# Ageing of a silver–tin bond by intermetallic growth

In transient liquid phase bonding, molten tin between two silver pads reacts with the silver to form a solid compound. If the process is stopped while some tin remains, the solid joint holds five layers in this order: silver, compound, tin, compound, silver. During later ageing the compound layers thicken and the metals beside them thin. The task is to find how the thermal resistance of the joint changes with time.

At each **Predict**, stop and write your answer before you read on.

## 1. The joint, its symbols and its premises

The joint is symmetric about the middle of the tin. Each silver pad has thickness $b$, each compound layer has thickness $x$, and the tin has thickness $h$. A subscript 0 marks values at the start of ageing, $t=0$, with $x_0>0$ unless stated otherwise.

The compound has the formula $\mathrm{Ag}_p\mathrm{Sn}_q$. Let $\Omega_{\mathrm{Ag}}$ and $\Omega_{\mathrm{Sn}}$ be the volumes per atom in the pure metals, and $\Omega_i$ the volume per formula unit of the compound.

The derivation uses these premises:

1. **Geometry.** The layers are flat and keep the same lateral area $A$. The stack can change its height freely, and no voids or cracks form.
2. **Chemistry.** One compound forms. The remaining silver and tin stay pure, and no atoms leave the joint.
3. **Transport of atoms.** Silver diffuses through the compound and tin does not. Silver reacts as soon as it reaches the tin, so diffusion sets the rate. The silver number density in the compound is fixed at each face of the layer and is higher by $\Delta C$ at the pad. At any one moment the silver flux is the same at every depth in a compound layer. In counting atoms, the small composition difference across the layer is ignored.
4. **Transport of heat.** Heat flows straight through the stack and is steady whenever the resistance is evaluated. The conductivities $k_c$ of the silver pads, $k_i$ of the compound and $k_s$ of the tin are constant. The four internal boundaries keep their resistances.

The area-specific resistance $R''$ is the temperature drop between the outer pad faces divided by the heat flux. Its unit is m² K/W. Division by $A$ gives the resistance in K/W.

## 2. How much metal does the compound use?

Let one compound layer grow by a thickness $y$.

**Predict:** which thicknesses of tin and silver disappear at that side of the joint? Must they add up to $y$?

The new compound has volume $Ay$ and therefore contains $Ay/\Omega_i$ formula units. Each unit holds $q$ tin atoms, which occupied the volume $q\Omega_{\mathrm{Sn}}$ in the metal. The tin lost has volume $Ayq\Omega_{\mathrm{Sn}}/\Omega_i$. Division by $A$ gives its thickness, $sy$, with

$$
s=\frac{q\,\Omega_{\mathrm{Sn}}}{\Omega_i}.
$$

The same count for the $p$ silver atoms gives a lost pad thickness $cy$, with

$$
c=\frac{p\,\Omega_{\mathrm{Ag}}}{\Omega_i}.
$$

Both numbers are pure ratios: thickness of metal used per thickness of compound made.

Atoms are conserved, but volume need not be. At one side the height changes by $+y$ from the compound and by $-(s+c)y$ from the metals. For the two sides together,

$$
\Delta H=2y(1-s-c).
$$

The stack shrinks if $s+c>1$ and swells if $s+c<1$. The thicknesses add up to $y$ if $s+c=1$, which requires the formula unit to have the same volume as its atoms had in the metals.

**Predict:** the tin has a compound layer on each side. How do $h$ and $b$ depend on $y$?

Both layers draw on the same tin, while each has its own pad:

$$
h=h_0-2sy,\qquad b=b_0-cy,\qquad x=x_0+y. \tag{1}
$$

The factor 2 belongs to the tin and not to a single pad.

## 3. How fast does the compound grow?

Consider one compound layer. Let $J$ be the number of silver atoms that cross unit area in unit time, counted relative to the compound.

**Predict:** if $J$ is the same at every depth, what is the shape of the silver density profile?

Fick's first law states that $J=-D\,\mathrm{d}C/\mathrm{d}z$, with $z$ pointing from the pad to the tin and $D$ independent of composition. Since $J$ and $D$ do not vary with depth, neither does the slope. The profile is a straight line that falls by $\Delta C$ over the thickness $x$, so

$$
J=\frac{D\,\Delta C}{x}.
$$

Next, the flux must be turned into a growth rate. In a time $\mathrm{d}t$, $JA\,\mathrm{d}t$ silver atoms reach the tin. Every $p$ of them make one formula unit of volume $\Omega_i$. The layer therefore gains the volume $JA\,\Omega_i\,\mathrm{d}t/p$, and

$$
\frac{\mathrm{d}x}{\mathrm{d}t}=\frac{\Omega_i J}{p}
=\frac{D\varphi}{x},
\qquad
\varphi=\frac{\Omega_i\,\Delta C}{p}.
$$

The silver density of the compound is $p/\Omega_i$, so $\varphi$ is the density difference across the layer as a fraction of that density.

**Predict:** the growth rate varies as $1/x$. Which power of $x$ grows linearly in time?

Multiply by $2x$ and use $2x\,\mathrm{d}x/\mathrm{d}t=\mathrm{d}(x^2)/\mathrm{d}t$:

$$
\frac{\mathrm{d}(x^2)}{\mathrm{d}t}=2D\varphi\equiv K.
$$

At a constant ageing temperature $K$ is constant. Integration from $0$ to $t$ gives

$$
x(t)=\sqrt{x_0^2+Kt}. \tag{2}
$$

For $x_0=0$ this becomes $x=\sqrt{Kt}$. For $x_0>0$ the new thickness is

$$
y(t)=\sqrt{x_0^2+Kt}-x_0,
$$

which is smaller than $\sqrt{Kt}$ for every $t>0$. To see this, square $x_0+\sqrt{Kt}$: the result exceeds $x_0^2+Kt$ by $2x_0\sqrt{Kt}$. An existing layer lengthens the diffusion path and slows the growth.

**Predict:** a joint spends a time $t_1$ at a temperature with growth constant $K_1$, then $t_2$ at one with $K_2$. Do you add the thicknesses or their squares?

The equation for $x^2$ still holds at each moment, provided that the flux adjusts to each new temperature without delay. Its integral is

$$
x^2=x_0^2+K_1t_1+K_2t_2.
$$

The increments of $x^2$ add. Swapping the two periods leaves the sum unchanged, so their order does not affect the final thickness.

## 4. What does heat meet on its way?

With steady flow and no heat source in the stack, the heat flux $q''$ is the same in every layer. Fourier's law gives a temperature drop $q''\ell/k$ across a layer of thickness $\ell$ and conductivity $k$. Let $R''_b$ be the sum of the four boundary resistances. Adding all drops and dividing by $q''$ gives

$$
R''=\frac{2b}{k_c}+\frac{2x}{k_i}+\frac{h}{k_s}+R''_b. \tag{3}
$$

**Predict:** insert the thicknesses from (1). Which terms remain when the starting value is subtracted?

The substitution gives

$$
R''=\frac{2(b_0-cy)}{k_c}+\frac{2(x_0+y)}{k_i}+\frac{h_0-2sy}{k_s}+R''_b.
$$

The starting value is

$$
R''_0=\frac{2b_0}{k_c}+\frac{2x_0}{k_i}+\frac{h_0}{k_s}+R''_b.
$$

The original thicknesses and the boundary term cancel in the difference:

$$
\Delta R''=R''-R''_0=2y\left(\frac1{k_i}-\frac{s}{k_s}-\frac{c}{k_c}\right).
$$

The bracket is the change per unit of new compound thickness at one side. Call it $\beta$:

$$
\beta=\frac1{k_i}-\frac{s}{k_s}-\frac{c}{k_c}.
$$

Its first term is the resistance added by the compound. The other two are the resistances of the metals that the compound replaced.

## 5. The ageing law

Insert the growth law into the resistance change:

$$
\boxed{\;\Delta R''(t)=2\left(\sqrt{x_0^2+Kt}-x_0\right)
\left(\frac1{k_i}-\frac{s}{k_s}-\frac{c}{k_c}\right)\;} \tag{4}
$$

This is the change for the whole joint while tin and silver both remain.

**Predict:** what does a single reacting interface contribute if it starts without compound?

One side contributes half of (4). With $x_0=0$ that half is

$$
\Delta R''_{\text{one side}}=\sqrt{Kt}\left(\frac1{k_i}-\frac{s}{k_s}-\frac{c}{k_c}\right).
$$

This case needs one more premise. At the start, silver touches tin at one boundary. Once compound exists, that boundary has been replaced by two others. The formula holds if the two new boundary resistances add up to the old one, or if all three are set to zero. For $x_0>0$ the boundaries are the same in kind and number before and after, so constant boundary resistances cancel.

## 6. Reading the result

### Does ageing raise or lower the resistance?

**Predict:** is it enough to compare $k_i$ with $k_s$?

Since $y>0$ for $t>0$, the sign of $\Delta R''$ is the sign of $\beta$. The resistance rises if

$$
k_i<k_i^*,\qquad k_i^*=\left(\frac{s}{k_s}+\frac{c}{k_c}\right)^{-1}.
$$

The threshold depends on both metals and on the amount of each that is used. A comparison with the tin alone omits the lost silver and the change of height.

Two shortcuts show what the bracket does:

- **Counting the compound alone.** This replaces $\beta$ by $1/k_i$. It overstates the change by $s/k_s+c/k_c$ per unit thickness, because the resistance of the lost metal is never subtracted.
- **Assuming a fixed height.** This replaces $c$ by $1-s$. The result differs from the correct $\beta$ by $(s+c-1)/k_c$, which vanishes if the reaction conserves volume.

### How quickly does the resistance change?

Differentiate (4):

$$
\frac{\mathrm{d}\Delta R''}{\mathrm{d}t}=\frac{K\beta}{\sqrt{x_0^2+Kt}}.
$$

The initial rate is $K\beta/x_0$, and its magnitude falls as the layer thickens. A straight line drawn through the early change therefore overstates the size of the later change.

**Predict:** which plot turns the ageing law into a straight line?

Equation (4) gives $x=x_0+\Delta R''/(2\beta)$ for $\beta\neq0$. By (2), the square of this quantity is linear in time:

$$
\left(x_0+\frac{\Delta R''}{2\beta}\right)^2=x_0^2+Kt.
$$

The slope of the line is $K$. If $x_0=0$, the square of the resistance change is itself proportional to time.

### When does growth stop?

**Predict:** the square root increases without limit. What ends the growth in the joint?

The supply of metal ends it. Equation (1) gives $h=0$ at $y=h_0/(2s)$ and $b=0$ at $y=b_0/c$. The smaller of these values marks the end of the law. If the pads outlast the tin,

$$
y_e=\frac{h_0}{2s},\qquad
t_e=\frac{(x_0+y_e)^2-x_0^2}{K}=\frac{y_e(y_e+2x_0)}{K}.
$$

The resistance change on approach to this time is

$$
\Delta R''_e=2y_e\beta=\frac{h_0}{s}\left(\frac1{k_i}-\frac{s}{k_s}-\frac{c}{k_c}\right).
$$

It does not contain $K$. Faster diffusion brings the end nearer but leaves the final change the same. When the last tin disappears, the two boundaries between compound and tin give way to one seam between the compound layers. Any resistance step caused by that replacement must be added separately.

## 7. Numerical illustration

Take a model silver–tin bond aged at a constant 423 K for 1000 hours. It starts with 2 µm of compound on each side, 8 µm of tin, and 20 µm of silver in each pad. All material parameters in the next table are assumed, including the composition, so the results belong to this model. Diffusion data refer to the ageing temperature. The boundary resistances are set to zero.

| Assumed parameter | Value |
|---|---:|
| Silver atoms per formula unit, $p$ | 3 |
| Tin atoms per formula unit, $q$ | 1 |
| $\Omega_{\mathrm{Ag}}$ | 17 Å³ |
| $\Omega_{\mathrm{Sn}}$ | 27 Å³ |
| $\Omega_i$ | 74 Å³ |
| $k_c$ | 420 W/(m K) |
| $k_s$ | 65 W/(m K) |
| $k_i$ | 45 W/(m K) |
| $D$ | 10⁻¹⁵ m²/s |
| $\varphi$ | 0.005 |

**Predict:** does this model joint become more or less resistive, and does its tin last through the ageing period?

**Metal used.** The volumes give $s=$ 0.365 and $c=$ 0.689. Their sum exceeds 1, so the stack shrinks.

**Sign.** The threshold conductivity is $k_i^*=$ 138 W/(m K). The assumed $k_i$ lies below it, and the resistance rises. The bracket is $\beta=$ 0.0150 m K/W.

**Growth.** The growth constant is $K=2D\varphi=$ 1.00 × 10⁻¹⁷ m²/s. Equation (2) gives a final thickness of 6.32 µm per compound layer, of which 4.32 µm is new. The tin has thinned to 4.84 µm, so some remains and (4) applies.

**Resistance.** The following table compares this state with the start and with the limit at which the tin runs out.

| State | Time (hours) | $x$ (µm) | $h$ (µm) | $b$ (µm) | $R''$ (mm² K/W) |
|---|---:|---:|---:|---:|---:|
| Start | 0 | 2 | 8 | 20 | 0.307 |
| Aged | 1000 | 6.32 | 4.84 | 17.0 | 0.437 |
| Tin used up | 4560 | 13.0 | 0 | 12.4 | 0.635 |

The ageing period adds $\Delta R''=$ 0.129 mm² K/W, or 42.1 percent of the starting resistance. At a heat flux of 1 W/mm², the temperature drop across the joint increases by 0.129 K.

How far does the resistance rise before the tin runs out, and how much would be misjudged by counting the compound alone? The plot shows both changes against time at 423 K, with 2 µm of compound on each side and 8 µm of tin at the start, almost up to the limit at 4560 hours. Both curves flatten as the compound thickens, but counting the compound alone overstates the rise by 48 percent throughout, because it leaves out the resistance of the lost metal.

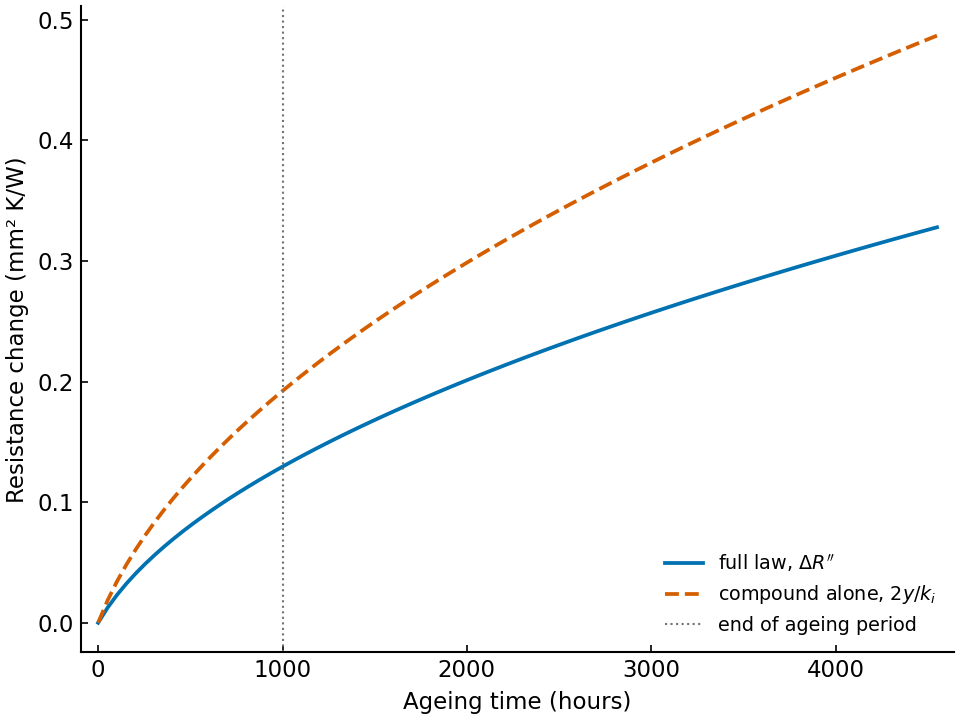

